\section*{The branching dimension of ground-state crossings in CIS and TDDFT}

Two electronic states are degenerate where certain functions of the nuclear geometry vanish, and the number of independent functions fixes the dimension of the set of crossing points. We count these functions for a general real symmetric matrix, for configuration interaction with single excitations (CIS), and for linear-response time-dependent density functional theory (TDDFT). At each question marked \textbf{Predict}, work out an answer before reading on.

\subsection*{1. Premises and conventions}

\begin{description}
\item[P1.] The $N$ nuclei are clamped at a nonlinear geometry $\mathbf R$, described by $N_{\rm int}=3N-6$ internal coordinates. The electronic Hamiltonian $\hat H$ is real and spin-free, and the states are singlets.
\item[P2.] The orbitals are real and orthonormal. They are expanded in a finite, linearly independent basis that depends smoothly on $\mathbf R$.
\item[P3.] CIS and TDDFT start from a closed-shell determinant $\Phi_0$ whose Hartree--Fock or Kohn--Sham energy $E_0$ is stationary under rotations of occupied into virtual orbitals. One such solution is followed, and its orbitals can be chosen smooth in $\mathbf R$.
\item[P4.] At the crossing point $\mathbf R_*$ two levels meet, and all other levels are separated from them.
\end{description}

Indices $i,j,k$ label occupied orbitals, $a,b$ virtual ones, and $p,q,r,s$ either kind. The one-electron integrals are $h_{pq}$, and $(pq|rs)$ is the Coulomb repulsion between the densities $\phi_p\phi_q$ and $\phi_r\phi_s$. Gradients refer to the internal coordinates, and $\mathbf Q=\mathbf R-\mathbf R_*$ is a displacement of length $Q$.

The \emph{seam} is the set of geometries at which the two levels are equal. The \emph{branching space} is the orthogonal complement of the tangent space of the seam, and its dimension is the \emph{branching dimension}.

\subsection*{2. Crossings of a real symmetric matrix}

Let $S(\mathbf R)$ be a smooth real symmetric matrix with a doubly degenerate eigenvalue $E_*$ at $\mathbf R_*$. For full configuration interaction (FCI), $S$ is the matrix of $\hat H$ in all singlet configurations of the basis.

By P4, one contour in the complex plane encloses the two eigenvalues, and no others, at all geometries near $\mathbf R_*$. The projector onto their joint subspace is the integral of $(z-S)^{-1}/(2\pi\mathrm i)$ around this contour, so it is smooth. Apply it to two orthonormal eigenvectors taken at $\mathbf R_*$ and orthonormalise the results. This gives smooth real vectors $v_1,v_2$ that span the subspace, and the two levels are the eigenvalues of
\begin{equation}
W_{mn}=v_m^{T}Sv_n,\qquad m,n=1,2 .
\end{equation}
With $d=W_{22}-W_{11}$ and $w=W_{12}$, the characteristic equation gives
\begin{equation}\label{eq:gap}
E_\pm=\frac{W_{11}+W_{22}}{2}\pm\frac{\Delta}{2},\qquad \Delta=\sqrt{d^2+4w^2}.
\end{equation}

\paragraph{Predict.} How many conditions on the geometry does $\Delta=0$ impose?

\medskip\noindent
It imposes two, $d=0$ and $w=0$, because a sum of real squares vanishes when each term does and not otherwise. To linearise them, differentiate $W_{mn}$ at $\mathbf R_*$. There $Sv_n=E_*v_n$, so the terms with differentiated vectors add up to $E_*\nabla(v_m^Tv_n)=0$. What remains is
\begin{equation}\label{eq:gh}
\mathbf g\equiv\nabla d=v_2^T(\nabla S)v_2-v_1^T(\nabla S)v_1,\qquad
\mathbf h\equiv\nabla w=v_1^T(\nabla S)v_2 .
\end{equation}
Suppose that $\mathbf g$ and $\mathbf h$ are linearly independent. The implicit function theorem then makes the seam a smooth surface of dimension $N_{\rm int}-2$, and
\begin{equation}\label{eq:cone}
\Delta=\sqrt{(\mathbf g\cdot\mathbf Q)^2+4(\mathbf h\cdot\mathbf Q)^2}+O(Q^2).
\end{equation}
The gap opens linearly along every direction in the plane of $\mathbf g$ and $\mathbf h$. This is a conical intersection, with branching dimension two.

For the eigenvectors, put $d=\Delta\cos2\vartheta$ and $2w=\Delta\sin2\vartheta$. Substitution shows that the lower one is $v_1\cos\vartheta-v_2\sin\vartheta$ and the upper one is $v_1\sin\vartheta+v_2\cos\vartheta$. On a small loop around the seam the point $(d,2w)$ circles the origin once, so $\vartheta$ changes by $\pm\pi$ and both eigenvectors change sign. Their derivative coupling is a bounded term from the smooth basis plus
\begin{equation}\label{eq:angle}
\nabla\vartheta=\frac{d\,\nabla w-w\,\nabla d}{\Delta^2},
\end{equation}
which grows as $1/Q$ when the seam is approached within the branching space.

\subsection*{3. Stationarity removes the coupling}

The CIS space consists of the Hartree--Fock determinant $\Phi_0$ and the normalised singlet single excitations
\begin{equation}
\Phi_i^a=\frac{1}{\sqrt2}\left(\Phi_{i\uparrow}^{a\uparrow}+\Phi_{i\downarrow}^{a\downarrow}\right),
\end{equation}
where each determinant on the right has one spin orbital replaced.

\paragraph{Predict.} Rotate the occupied orbital $\phi_i$ slightly towards the virtual orbital $\phi_a$. Which matrix element of $\hat H$ gives the first-order change of the energy?

\medskip\noindent
Replace $\phi_i$ by $\phi_i\cos\kappa+\phi_a\sin\kappa$ for both spins, which preserves normalisation. A determinant is linear in each of its spin orbitals, so each spin contributes one replacement at first order:
\begin{equation}
\Phi(\kappa)=\Phi_0+\sqrt2\,\kappa\,\Phi_i^a+O(\kappa^2).
\end{equation}
Since all functions are real, the bra and the ket contribute equally to the derivative of the energy:
\begin{equation}\label{eq:deriv}
\left.\frac{\mathrm dE}{\mathrm d\kappa}\right|_{\kappa=0}
=2\sqrt2\,\langle\Phi_0|\hat H|\Phi_i^a\rangle=4F_{ia}.
\end{equation}
The last step uses the Slater--Condon rules, with the Fock matrix
\begin{equation}
F_{pq}=h_{pq}+\sum_k\left[2(pq|kk)-(pk|kq)\right].
\end{equation}
By P3 the derivative in Eq.~\eqref{eq:deriv} vanishes for every pair $i,a$. This is Brillouin's theorem:
\begin{equation}\label{eq:brillouin}
\langle\Phi_0|\hat H|\Phi_i^a\rangle=0\qquad\text{at every }\mathbf R .
\end{equation}
It holds throughout the region because the orbitals are made stationary anew at each geometry. The CIS matrix is therefore block diagonal,
\begin{equation}\label{eq:block}
H^{\rm CIS}=\begin{pmatrix}E_0&0\\0&E_0\mathbf 1+A\end{pmatrix},
\end{equation}
and the Slater--Condon rules give the excited block as
\begin{equation}\label{eq:A}
A_{ia,jb}=\delta_{ij}F_{ab}-\delta_{ab}F_{ij}+2(ia|jb)-(ij|ab).
\end{equation}
This matrix is real, symmetric and smooth. Its normalised eigenvectors, $AX_I=\omega_IX_I$, define states $\Psi_I=\sum_{ia}X_{I,ia}\Phi_i^a$ with energies $E_0+\omega_I$. Each $\Psi_I$ is a combination of single excitations, so Eq.~\eqref{eq:brillouin} gives
\begin{equation}\label{eq:H0I}
H_{0I}=\langle\Phi_0|\hat H|\Psi_I\rangle=0\qquad\text{at every }\mathbf R .
\end{equation}

\subsection*{4. Counting conditions in CIS}

\paragraph{Predict.} Take $\Phi_0$ and $\Psi_I$ as the two vectors of Section~2. What are $d$, $w$ and $\mathbf h$, and what is the dimension of the seam?

\medskip\noindent
The levels meet where $\omega_I=0$. By P4 this eigenvalue of $A$ is simple, so the projector argument, applied to one eigenvalue, makes $\omega_I$ and $X_I$ smooth. The pair $\Phi_0,\Psi_I$ is then a valid choice of $v_1,v_2$, with
\begin{equation}
d=\omega_I,\qquad w\equiv0,\qquad \mathbf g=\nabla\omega_I=X_I^T(\nabla A)X_I,\qquad \mathbf h=0 .
\end{equation}
The vector $\mathbf h$ vanishes because it is the gradient of a function that is identically zero. Of the two conditions for degeneracy, one is satisfied in advance, and the other is
\begin{equation}\label{eq:one}
\omega_I(\mathbf R)=0 .
\end{equation}
Suppose that $\nabla\omega_I\neq0$ at $\mathbf R_*$. The implicit function theorem then gives a seam of dimension $N_{\rm int}-1$, and Eq.~\eqref{eq:gap} reduces to
\begin{equation}\label{eq:wedge}
\Delta^{\rm CIS}=|\omega_I|=|\mathbf g\cdot\mathbf Q|+O(Q^2).
\end{equation}
The gap depends at first order on the component of $\mathbf Q$ along $\mathbf g$ only. The branching dimension is one.

\paragraph{Predict.} A step perpendicular to $\mathbf g$ can open a gap of second order. Does such a gap restore a seam of dimension $N_{\rm int}-2$?

\medskip\noindent
It does not. A second-order value of $\omega_I$ is cancelled by a second-order step along $\mathbf g$, so the quadratic terms bend the seam without lowering its dimension. Moreover, $\omega_I$ changes sign across the seam. On one side $\Phi_0$ is the lower state, and on the other $\Psi_I$ is. Every local path between the two sides passes through a degeneracy, whereas a seam of dimension $N_{\rm int}-2$ can be circled.

The states also lose the two properties derived at the end of Section~2. Both $\Phi_0$ and $\Psi_I$ are smooth through the seam, so each returns to itself after a small loop. In their derivative coupling, the terms with $\nabla X_I$ drop out because $\Phi_0$ is orthogonal to every $\Phi_i^a$. Differentiating the orbitals leaves
\begin{equation}
\langle\Phi_0|\nabla\Psi_I\rangle=\sqrt2\sum_{ia}X_{I,ia}\langle\phi_i|\nabla\phi_a\rangle .
\end{equation}
This need not vanish, but by P3 it is bounded and lacks the divergence of Eq.~\eqref{eq:angle}.

\subsection*{5. Crossings between two excited states}

\paragraph{Predict.} Two CIS eigenstates $\Psi_I$ and $\Psi_{I'}$ also have a vanishing Hamiltonian matrix element between them at every geometry. Does their crossing lose a branching direction too?

\medskip\noindent
The argument of Section~4 needed two states that are uncoupled \emph{and smooth}. For $\Phi_0$, smoothness came from P3, and for $\Psi_I$ it came from $\omega_I$ being a simple eigenvalue of $A$. Where $\omega_I=\omega_{I'}$ that eigenvalue is double, and the individual eigenvectors need not be smooth. We must return to Section~2 with $S=A$, for which Eq.~\eqref{eq:gh} reads
\begin{equation}\label{eq:exc}
\mathbf g=X_{I'}^T(\nabla A)X_{I'}-X_I^T(\nabla A)X_I,\qquad
\mathbf h=X_I^T(\nabla A)X_{I'} .
\end{equation}

To see that stationarity does not force this $\mathbf h$ to vanish, add to the one-electron Hamiltonian a real symmetric term $u_{ab}$ that acts within the virtual space. It changes neither $E_0$ nor $F_{ia}$, so $\Phi_0$ stays stationary. By Eq.~\eqref{eq:A} it changes $A_{ia,jb}$ by $\delta_{ij}u_{ab}$. With one occupied and two virtual orbitals, $A$ is a two-by-two matrix and changes by $u$ itself, so $d$ and $w$ can be shifted independently while Brillouin's theorem remains satisfied.

Both conditions therefore survive. When the vectors in Eq.~\eqref{eq:exc} are independent, two excited CIS states meet in a conical intersection with a seam of dimension $N_{\rm int}-2$.

\subsection*{6. Linear-response TDDFT}

We adopt the adiabatic approximation, in which the exchange--correlation kernel is real and independent of frequency, and we take its matrix elements to be smooth in $\mathbf R$. Let $c_x$ be the fraction of Fock exchange in the functional. Let $f_{ia,jb}$ be the matrix element, between $\phi_i\phi_a$ and $\phi_j\phi_b$, of the second derivative of the remaining exchange--correlation energy with respect to the total density. With $F$ now the Kohn--Sham matrix, the singlet excitation energies are defined by Casida's equations,
\begin{equation}\label{eq:casida}
AX+BY=\omega X,\qquad BX+AY=-\omega Y,
\end{equation}
whose real symmetric matrices are
\begin{equation}\label{eq:AB}
\begin{aligned}
A_{ia,jb}&=\delta_{ij}F_{ab}-\delta_{ab}F_{ij}+2(ia|jb)-c_x(ij|ab)+2f_{ia,jb},\\
B_{ia,jb}&=2(ia|jb)-c_x(ib|ja)+2f_{ia,jb}.
\end{aligned}
\end{equation}
The state energies are defined as $E_0$ and $E_0+\omega_I$. The indices of $A$ and $B$ run over occupied--virtual pairs, and the ground state has no row or column. The absence of a coupling $w$, which in CIS followed from Brillouin's theorem, is here part of the definition of the energies.

The Tamm--Dancoff approximation (TDA) sets $B=0$ and solves $AX=\omega X$. This is a smooth real symmetric eigenvalue problem, so the counting of Sections~4 and~5 applies, including Eqs.~\eqref{eq:one}, \eqref{eq:wedge} and~\eqref{eq:exc}. For $c_x=1$ and $f=0$ it is CIS.

\paragraph{Predict.} Now keep $B$. Is the ground-state degeneracy still one condition, and does the gap still open linearly?

\medskip\noindent
Adding and subtracting the two parts of Eq.~\eqref{eq:casida} gives
\begin{equation}
(A+B)(X+Y)=\omega(X-Y),\qquad (A-B)(X-Y)=\omega(X+Y).
\end{equation}
Multiply the first equation by $A-B$ and insert the second:
\begin{equation}
(A-B)(A+B)(X+Y)=\omega^2(X+Y).
\end{equation}
Take as a further premise that $A+B$ is positive definite, so that it has a smooth, invertible symmetric square root. With $Z=(A+B)^{1/2}(X+Y)$ we obtain
\begin{equation}\label{eq:Omega}
\Omega Z=\omega^2Z,\qquad \Omega=(A+B)^{1/2}(A-B)(A+B)^{1/2}.
\end{equation}
The smooth real symmetric matrix is now $\Omega$, and its eigenvalues are $\lambda_I=\omega_I^2$. Degeneracy with the ground state is the single condition $\lambda_I=0$. For a simple eigenvalue with $\nabla\lambda_I\neq0$, the seam again has dimension $N_{\rm int}-1$. The gap, however, is
\begin{equation}\label{eq:root}
\omega_I=\sqrt{\nabla\lambda_I\cdot\mathbf Q+O(Q^2)} .
\end{equation}
It opens as the square root of the distance on one side of the seam and is imaginary on the other.

Two excited states that meet at $\omega_*>0$ correspond to a double eigenvalue of $\Omega$. Section~2 applies with $S=\Omega$, and
\begin{equation}
\omega_{I'}-\omega_I=\frac{\lambda_{I'}-\lambda_I}{\omega_{I'}+\omega_I}
\end{equation}
shows that, to first order, their gap is the cone of $\Omega$ divided by $2\omega_*$.

\subsection*{7. Result}

Under P1--P4 and the stated conditions on the gradients, FCI crossings have a seam of dimension $N_{\rm int}-2$. Crossings with the reference state in CIS and in adiabatic TDDFT have a seam of dimension $N_{\rm int}-1$. Their gap opens along one direction, linearly in CIS and the TDA, and as a square root in full linear response with positive definite $A+B$. Crossings between two excited states keep two branching directions in each of these methods.

\subsection*{8. Illustration: a model of twisted-pyramidalised ethylene}

Ethylene has $N=6$ and $N_{\rm int}=12$. We model it by two electrons in two orthonormal orbitals, $\chi_1$ on the carbon atom that is pyramidalised and $\chi_2$ on the other. Let $\tau$ be the twist angle measured from the perpendicular arrangement of the two CH$_2$ groups, and let $\beta$ be the pyramidalisation angle. We assume
\begin{equation}
h_{11}=-\frac{\varepsilon}{2},\quad h_{22}=\frac{\varepsilon}{2},\quad h_{12}=-t,\qquad
\varepsilon=\varepsilon_{\max}\sin^2\beta,\quad t=t_{\max}\sin\tau .
\end{equation}
For $0<\beta<\pi/2$ and $|\tau|<\pi/2$, the pair $(\varepsilon,t)$ can replace $(\beta,\tau)$ as coordinates. We also assume constant integrals $(11|11)=(22|22)=U$, $(11|22)=J$ and $(12|12)=K$, with $(11|12)=(22|12)=0$. The other electrons and the other ten coordinates are taken to add the same energy to all states.

The assumed parameters are $U=10$~eV, $J=6$~eV, $K=0.5$~eV, $\varepsilon_{\max}=5$~eV and $t_{\max}=3$~eV. All numbers below belong to this model. We abbreviate $D=(U-J)/2-K=1.50$~eV, which exceeds $K$.

\subsubsection*{The FCI crossing}

In the singlet basis $\chi_1\chi_1$, $(\chi_1\chi_2+\chi_2\chi_1)/\sqrt2$, $\chi_2\chi_2$, the Hamiltonian is
\begin{equation}\label{eq:model}
H=\begin{pmatrix}U-\varepsilon&-\sqrt2\,t&K\\-\sqrt2\,t&J+K&-\sqrt2\,t\\K&-\sqrt2\,t&U+\varepsilon\end{pmatrix}.
\end{equation}
At $t=0$ the covalent state $v_2=(0,1,0)^T$ has energy $J+K$. The two ionic states have energies $U\pm\rho$, where $\rho=\sqrt{\varepsilon^2+K^2}$. The lower one is $v_1=(\cos\eta,0,-\sin\eta)^T$, with $\sin2\eta=K/\rho$ and $0<\eta<\pi/4$. It meets the covalent state when $\rho=U-J-K=2D+K$, that is, at
\begin{equation}
\varepsilon_{\rm F}=2\sqrt{D(D+K)} .
\end{equation}
Equation~\eqref{eq:gh} gives $\mathbf g$ along $\varepsilon$, with component $\varepsilon_{\rm F}/(2D+K)$, and $\mathbf h$ along $t$, with component $-\sqrt2(\cos\eta-\sin\eta)$. The square of the latter is $2(1-\sin2\eta)=4D/(2D+K)$. The two vectors are independent, and to leading order Eq.~\eqref{eq:cone} becomes
\begin{equation}\label{eq:modelcone}
\Delta^{\rm FCI}=\sqrt{\frac{\varepsilon_{\rm F}^2\,(\varepsilon-\varepsilon_{\rm F})^2}{(2D+K)^2}+\frac{16D\,t^2}{2D+K}} .
\end{equation}
The crossing is an isolated point of the $(\beta,\tau)$ plane, at $\tau=0$ and $\beta=0.983$~rad, where $\varepsilon_{\rm F}=3.46$~eV.

\subsubsection*{The CIS crossing}

Write the occupied orbital as $\chi_1\cos(\gamma/2)+\chi_2\sin(\gamma/2)$ and the virtual orbital as $-\chi_1\sin(\gamma/2)+\chi_2\cos(\gamma/2)$. In the basis of Eq.~\eqref{eq:model}, the reference and its one singlet single excitation are
\begin{equation}
\Phi_0=\begin{pmatrix}\cos^2(\gamma/2)\\ \sin\gamma/\sqrt2\\ \sin^2(\gamma/2)\end{pmatrix},\qquad
\Psi_1=\begin{pmatrix}-\sin\gamma/\sqrt2\\ \cos\gamma\\ \sin\gamma/\sqrt2\end{pmatrix}.
\end{equation}
Their energy expectation values are
\begin{equation}
E_0=U-\varepsilon\cos\gamma-2t\sin\gamma-D\sin^2\gamma,\qquad E_1=J+K+2D\sin^2\gamma .
\end{equation}
Since $\mathrm d\Phi_0/\mathrm d\gamma=\Psi_1/\sqrt2$, we have $\mathrm dE_0/\mathrm d\gamma=\sqrt2\,H_{01}$. Stationarity and the vanishing of the coupling are thus the same equation,
\begin{equation}\label{eq:scf}
\varepsilon\sin\gamma-2t\cos\gamma=2D\sin\gamma\cos\gamma .
\end{equation}
For $t>0$ the lowest $E_0$ has positive $\sin\gamma$ and $\cos\gamma$. In that quadrant Eq.~\eqref{eq:scf} reads $\varepsilon/\cos\gamma-2t/\sin\gamma=2D$. Its left side increases from $-\infty$ to $\infty$, so there is one root, which we take as the reference. Reversing $t$ reverses $\gamma$, and for $t=0$ and $\varepsilon>2D$ the minimum is at $\gamma=0$. The excitation energy is
\begin{equation}\label{eq:omega}
\omega=E_1-E_0=\varepsilon\cos\gamma+2t\sin\gamma-(2D+K)+3D\sin^2\gamma .
\end{equation}

\paragraph{Predict.} Equation~\eqref{eq:scf} and $\omega=0$ are two equations for $\varepsilon$, $t$ and $\gamma$. What set do they define in the $(\varepsilon,t)$ plane?

\medskip\noindent
They define a curve. Both are linear in $\varepsilon$ and $t$, and solving them at fixed $\gamma$ gives
\begin{equation}\label{eq:curve}
\varepsilon=\cos\gamma\,(2D+K-D\sin^2\gamma),\qquad 2t=\sin\gamma\,(K-D\sin^2\gamma).
\end{equation}
For $\cos\gamma>0$ and $\sin^2\gamma<K/D$, $t$ has the sign of $\gamma$, so these points belong to the chosen reference. On the curve $\partial^2E_0/\partial\gamma^2=K+D\sin^2\gamma>0$, and the implicit function theorem confirms the smoothness required by P3.

Equation~\eqref{eq:curve} with $\sin^2\gamma<K/D$ traces the CIS seam, drawn here in the $(\beta,\tau)$ plane for the assumed parameters. Its branches with $\gamma>0$ and $\gamma<0$ enclose the FCI crossing at $\tau=0$ and $\beta=0.983$~rad. The single condition of CIS leaves a whole curve of degenerate geometries, whereas the two conditions of FCI leave only a point.

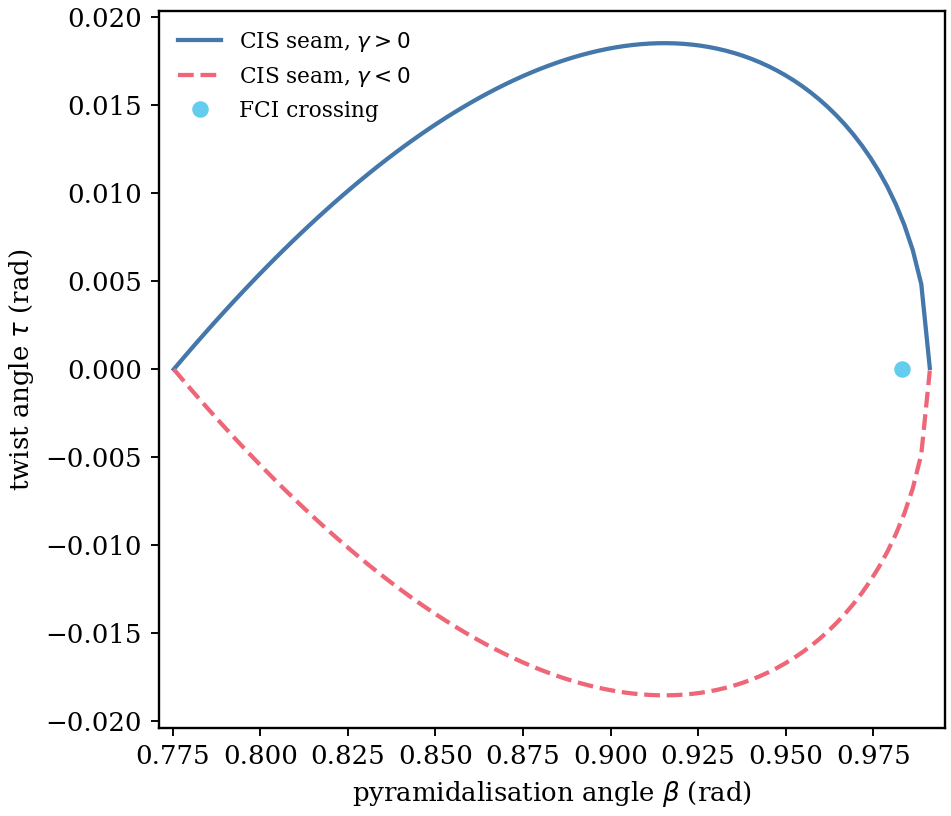

The curve passes through $t=0$ at $\varepsilon_{\rm C}=2D+K=3.50$~eV, or $\beta=0.991$~rad. For $t=0$ and $\varepsilon>2D$, where $\gamma=0$, the excitation energy is $\omega=\varepsilon-\varepsilon_{\rm C}$, which is linear. Along $\varepsilon=\varepsilon_{\rm C}$, Eq.~\eqref{eq:scf} gives $\gamma=2t/K+O(t^3)$. The second-order terms of Eq.~\eqref{eq:omega} are then $(-\varepsilon_{\rm C}/2+K+3D)\gamma^2$, so that
\begin{equation}\label{eq:quad}
\omega=\frac{2(4D+K)}{K^2}\,t^2+O(t^4).
\end{equation}

\paragraph{Predict.} Start at each method's own crossing point, $\varepsilon_{\rm F}$ or $\varepsilon_{\rm C}$, and apply a small twist. By what factor does each gap grow when the twist is doubled?

\medskip\noindent
Equations~\eqref{eq:modelcone} and~\eqref{eq:quad} give limiting factors of two for FCI and four for CIS. Diagonalising Eq.~\eqref{eq:model}, and solving Eqs.~\eqref{eq:scf} and~\eqref{eq:omega} without expansion, gives these gaps:

\begin{center}
\begin{tabular}{ccc}
\hline
$\tau$ (rad) & FCI gap (meV) & CIS gap (meV)\\
\hline
0.001 & 7.86 & 0.468\\
0.002 & 15.7 & 1.86\\
0.004 & 31.4 & 7.38\\
\hline
\end{tabular}
\end{center}

The first doubling multiplies the FCI gap by 2.00 and the CIS gap by 3.99.

\subsubsection*{Full response and the two seams}

For full linear response with $c_x=1$ and $f=0$, take $t=0$ and $\varepsilon>2D$. Then $A=\varepsilon-2D-K$ and $B=K$, so $A+B$ is positive and Eq.~\eqref{eq:Omega} gives
\begin{equation}
\omega^2=[\varepsilon-2(D+K)](\varepsilon-2D).
\end{equation}
The gap closes at $\varepsilon=2(D+K)=4$~eV and is imaginary just below this value. At 1~meV and 4~meV above it, the gap is 31.6~meV and 63.4~meV. Four times the distance gives 2.00 times the gap, in accord with Eq.~\eqref{eq:root}.

Finally, follow the CIS seam of Eq.~\eqref{eq:curve} to its largest twist, where $\mathrm dt/\mathrm d\gamma=0$ requires $\sin^2\gamma=K/(3D)$. This point lies at $\tau=0.0185$~rad and $\beta=0.915$~rad. The CIS gap there is still zero, while the FCI gap is 0.350~eV. With the ten remaining coordinates restored, the FCI point becomes a seam of dimension $N_{\rm int}-2=10$, and the CIS curve becomes a seam of dimension $N_{\rm int}-1=11$.